Dear colleague,

When one parameter of a CH stretch–bend Fermi resonance changes, which way do the splitting and the intensity ratio move, and how far? Here are five predictions for a model of an etch-gas molecule of the CHF₃ type, with one CH stretch and a doubly degenerate CH bend. Its parameters are assumed, so the numbers are the model's.

**The doublet**

I give energies as wavenumbers, omit rotation and keep two harmonic levels: the bright stretch fundamental $|s\rangle$ at $\omega_s$ and the dark bend overtone $|d\rangle$ at $2\omega_b$. Dark means without a transition moment from the ground state. The detuning is $D_0=\omega_s-2\omega_b$.

The coupling is $V=kq_sq_b^2$, with dimensionless normal coordinates $q=(a+a^\dagger)/\sqrt2$. Since $\langle1|q|0\rangle=\langle0|q^2|2\rangle=1/\sqrt2$, a nondegenerate bend has $W=\langle s|V|d\rangle=k/2$. For the degenerate bend, $q_b^2=q_x^2+q_y^2$, and the overtone with vibrational angular momentum $l=0$ is $(|2_x0_y\rangle+|0_x2_y\rangle)/\sqrt2$. Both terms contribute, giving $W=k/\sqrt2$. The $l=\pm2$ levels stay uncoupled because $V$ conserves $l$.

Diagonalisation gives an upper state $\cos\theta\,|s\rangle+\sin\theta\,|d\rangle$ and a lower state $-\sin\theta\,|s\rangle+\cos\theta\,|d\rangle$. Their observed splitting $D$ satisfies $D\cos2\theta=D_0$ and $D\sin2\theta=2W$, so

$$D^2=D_0^2+4W^2. \tag{1}$$

Let $R\ge1$ be the ratio of squared transition moments, which you obtain from band areas divided by band wavenumbers. The bright weights are $(1\pm D_0/D)/2$, so $R=(D+|D_0|)/(D-|D_0|)$. With Eq. (1), this deperturbs your spectrum:

$$|D_0|=D\,\frac{R-1}{R+1},\qquad |W|=D\,\frac{\sqrt R}{1+R}. \tag{2}$$

$D_0$ is positive when the upper band is the stronger. A molecule prepared in $|s\rangle$ is found in $|d\rangle$ after a time $t$ with probability $f\sin^2(\pi cDt)$, where $c$ is the speed of light and

$$f=\frac{4W^2}{D^2}=\frac{4R}{(1+R)^2}.$$

A larger $R$ therefore means less transfer into the bend.

For reference I assume $\omega_s=$ 3000 cm⁻¹, $\omega_b=$ 1400 cm⁻¹ and $k=$ 100 cm⁻¹. Then $D_0=$ 200 cm⁻¹, $W=$ 70.7 cm⁻¹, $D=$ 245 cm⁻¹ and $R=$ 9.90. The transfer first peaks at $f=$ 0.333 after 68.1 fs.

**Four changes, by reasoning**

Write $u=\delta\ln|D_0|$ and $w=\delta\ln|W|$. For nonzero $D_0$ and $W$, differentiation gives, to first order,

$$\delta\ln D\approx(1-f)\,u+f\,w,\qquad \delta\ln R\approx2\sqrt{1-f}\,(u-w). \tag{3}$$

The splitting follows a weighted mean of the two changes, and the ratio follows their difference.

1. *Raise the bend to 1420 cm⁻¹.* The overtone approaches the stretch, so $u<0$ and $w=0$. Both $D$ and $R$ fall. Tuning onward to $\omega_b=\omega_s/2$ would give the minimum splitting $2|W|$, with $R=1$ and complete transfer.

2. *Raise $k$ to 110 cm⁻¹.* Now $u=0$ and $w>0$. The levels repel and mix more strongly, so $D$ rises and $R$ falls.

3. *Make the bend nondegenerate at the same $k$ and $\omega_b$.* The coupling drops to $k/2$, so $u=0$ and $w=-\tfrac12\ln2$. Thus $D$ falls and $R$ rises.

4. *Deuterate.* I let the hydrogen move against a fixed frame on an unchanged potential and double its mass $m$. Both wavenumbers, and hence $D_0$, scale as $m^{-1/2}$. Each displacement is its $q$ times a length proportional to $m^{-1/4}$, so the cubic constant $k$ scales as $m^{-3/4}$. With $u=-\tfrac12\ln2$ and $w=-\tfrac34\ln2$, $D$ falls. But $u-w>0$, so $R$ rises although the levels move closer.

**The same changes, by calculation**

Each pair gives the estimate from Eq. (3), followed by the full two-level value.

| Change | $\delta\ln D$: estimate; full | $\delta\ln R$: estimate; full | $D$ (cm⁻¹) | $R$ | $f$ |
|---|---|---|---|---|---|
| 1. Higher bend | -0.149; -0.137 | -0.364; -0.350 | 214 | 6.98 | 0.439 |
| 2. Larger $k$ | 0.032; 0.034 | -0.156; -0.153 | 253 | 8.49 | 0.377 |
| 3. Nondegenerate bend | -0.116; -0.091 | 0.566; 0.595 | 224 | 17.9 | 0.200 |
| 4. Doubled mass | -0.404; -0.398 | 0.283; 0.291 | 165 | 13.2 | 0.261 |

Every predicted sign holds. Changes 1 and 2 increase the peak transfer into the bend, and changes 3 and 4 reduce it.

**A fifth change: a faintly bright overtone**

Return to the reference, choose phases with $W>0$, and give $|d\rangle$ an assumed transition moment of $\rho=$ 0.05 times that of $|s\rangle$. The Hamiltonian is unchanged, so $D$ and the transfer stay fixed. The band moments become proportional to $\cos\theta+\rho\sin\theta$ and $-\sin\theta+\rho\cos\theta$. The strong band gains and the weak band loses, so $R$ rises and Eq. (2) underestimates the coupling.

With $\beta=\arctan\rho$ and $0<\theta-\beta<\pi/4$, the ratio and the apparent coupling are

$$R=\cot^2(\theta-\beta),\qquad W_{\rm app}=\tfrac12D\sin2(\theta-\beta).$$

To first order in $\rho$, the relative error in the coupling is $-\rho D_0/W$, a deficit of 14.1%. The full formulas give $R=$ 14.4 and $W_{\rm app}=$ 60.4 cm⁻¹, a deficit of 14.6%. Of these five changes, this is the one that would alter your intensity ratio while leaving both band positions in place.

Every curve of $R$ against $\omega_b$ falls as the overtone approaches the stretch, held at $\omega_s=$ 3000 cm⁻¹ (for the doubled mass, both wavenumbers are those before deuteration). Below resonance the larger $k$ lies under the reference, while the nondegenerate bend, the doubled mass and the bright overtone lie above it. At $\omega_b=\omega_s/2$ the four curves with a dark overtone meet at $R=1$, but the one with $\rho=$ 0.05 ends at $R=$ 1.22, which Eq. (2) would misread as a detuning.

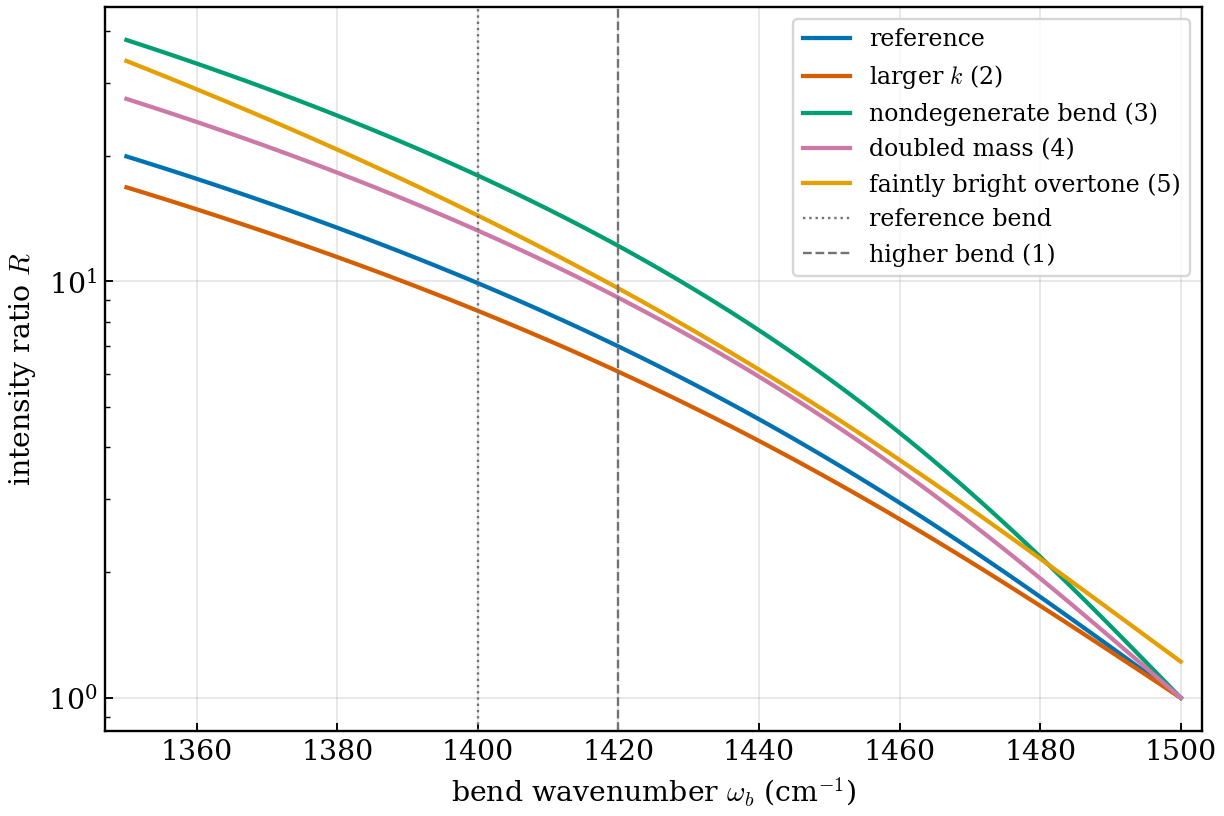

Yours,
a colleague in theory